Q: How thick must AlScN be on an Al₂O₃ interlayer to survive its own depolarisation field?

My gate stack has a ferroelectric AlScN film on 2 nm of Al₂O₃. When the voltage across the two films together is zero, what field is left inside the AlScN, and what thickness keeps it below the coercive field? I'd like the smallest model I can solve by hand, and I'd like to know whether it loses anything compared with the general result.

A: Two uniform slabs and two unknown fields are enough. The model gives the general result exactly, because any interlayer whose permittivity varies with depth acts on the ferroelectric like one uniform slab.

THE MODEL

Premises:
• The films are laterally uniform, and the AlScN is a single domain with fixed polarisation P > 0 along the film normal.
• The AlScN obeys D = ε₀ε_F E_F + P, where ε_F is its linear permittivity at fixed P. The interlayer obeys D = ε₀ε_i E_i.
• There is no free charge inside the films or at the interface between them.
• The total voltage across the two films is zero. Any potential drop in the semiconductor lies outside this count.

Fields are positive along P. The thicknesses are t_F and t_i, and x = t_F/t_i. Continuity of D and zero total voltage give two equations:

  ε_F E_F − ε_i E_i = −P/ε₀
  x E_F + E_i = 0

The second says E_i = −x E_F. Put that into the first:

  E_F = −P / [ε₀(ε_F + ε_i t_F/t_i)]

The minus sign means that the field opposes P, so this is the depolarisation field. Its magnitude falls as t_F grows. It starts from P/(ε₀ε_F) in the limit t_F → 0.

THE MINIMUM THICKNESS

Let E_c be the coercive field, taken as a positive magnitude independent of thickness. The retention criterion is |E_F| < E_c, which means

  ε_F + ε_i t_F/t_i > P/(ε₀E_c)

and therefore

  t_F > t_min = (t_i/ε_i) [P/(ε₀E_c) − ε_F]

If the bracket is zero or negative, every positive thickness meets the criterion and there is no minimum.

NUMBERS

For the interlayer I take corundum with its c axis along the film normal. Its static permittivity in that direction is ε_i = 11.614 (compiled value, Stokey 2021, temperature not stated). For the AlScN I use assumed model parameters: P = 1.1 C/m², ε_F = 15 and E_c = 0.5 V/nm.

Then P/(ε₀E_c) = 248, and

  t_min = 40.2 nm

Two trial thicknesses, one on each side of the threshold:

  t_F = 20 nm: |E_F| = 0.947 V/nm, above E_c, so the criterion fails.
  t_F = 60 nm: |E_F| = 0.342 V/nm, below E_c, so the criterion is met.

Since t_min is proportional to t_i, each extra nanometre of interlayer adds 20.1 nm to the required AlScN thickness. These thicknesses belong to the model, since they rest on the assumed AlScN parameters.

Each curve falls as the AlScN gets thicker, and the thicker the interlayer, the later it crosses E_c. Plotted is |E_F| against t_F for three values of t_i, with P = 1.1 C/m², ε_F = 15 and ε_i = 11.614 held fixed. The vertical line marks t_min for the 2 nm interlayer.

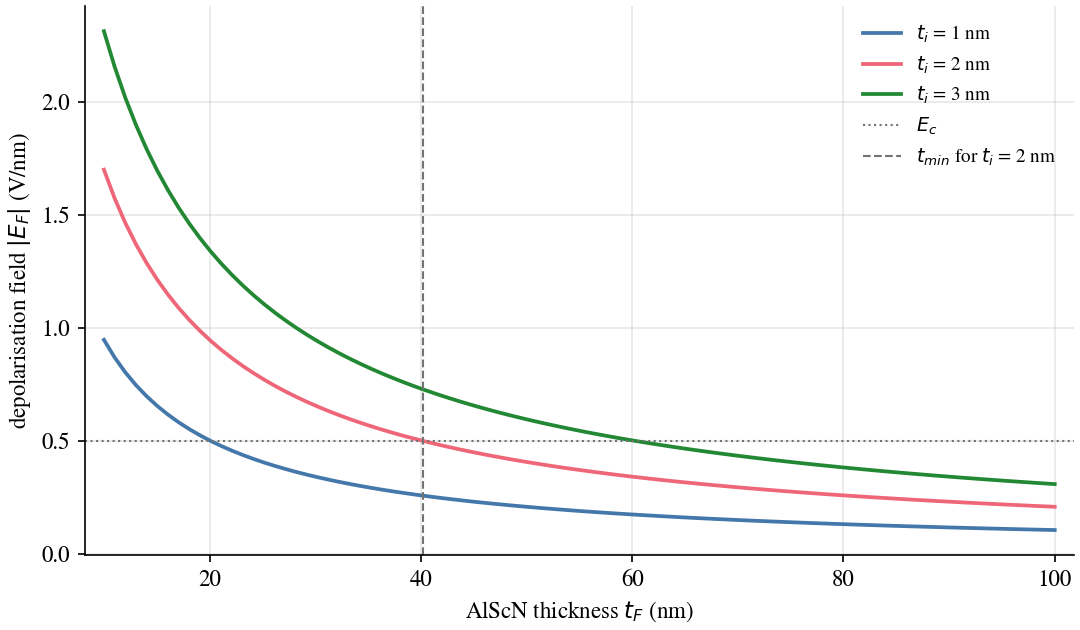

COMPARISON WITH THE GENERAL STATEMENT

Now let the interlayer permittivity be any positive function ε(z) of depth, still without free charge. D is then the same at every depth, and the interlayer voltage drop is D s/ε₀, with

  s = ∫ dz/ε(z), taken from 0 to t_i

Zero total voltage now reads

  t_F E_F + s(ε_F E_F + P/ε₀) = 0

which gives

  |E_F| = P / [ε₀(ε_F + t_F/s)]
  t_min = s [P/(ε₀E_c) − ε_F]

The interlayer enters through the single number s. A uniform slab has s = t_i/ε_i, which turns these lines into the two-slab formulas. Conversely, any profile can be replaced by a uniform slab of the same s without changing E_F or t_min. So the two-slab model loses nothing as far as the ferroelectric is concerned.

WHAT THE INTERLAYER HAS TO CARRY

The same solution gives the other field:

  E_i = (P/ε₀) x/(ε_F + ε_i x)

This rises with t_F. A thicker ferroelectric lowers its own depolarisation field but loads the interlayer more heavily. At t_F = t_min the numbers above give E_i = 10.1 V/nm, or 20.1 V across the 2 nm of Al₂O₃.

The threshold therefore presupposes an interlayer that carries this field with constant permittivity, no conduction and no trapped charge. Read t_min as the answer for that ideal stack. Before using it as a design thickness, check that your oxide can meet those conditions at the calculated E_i.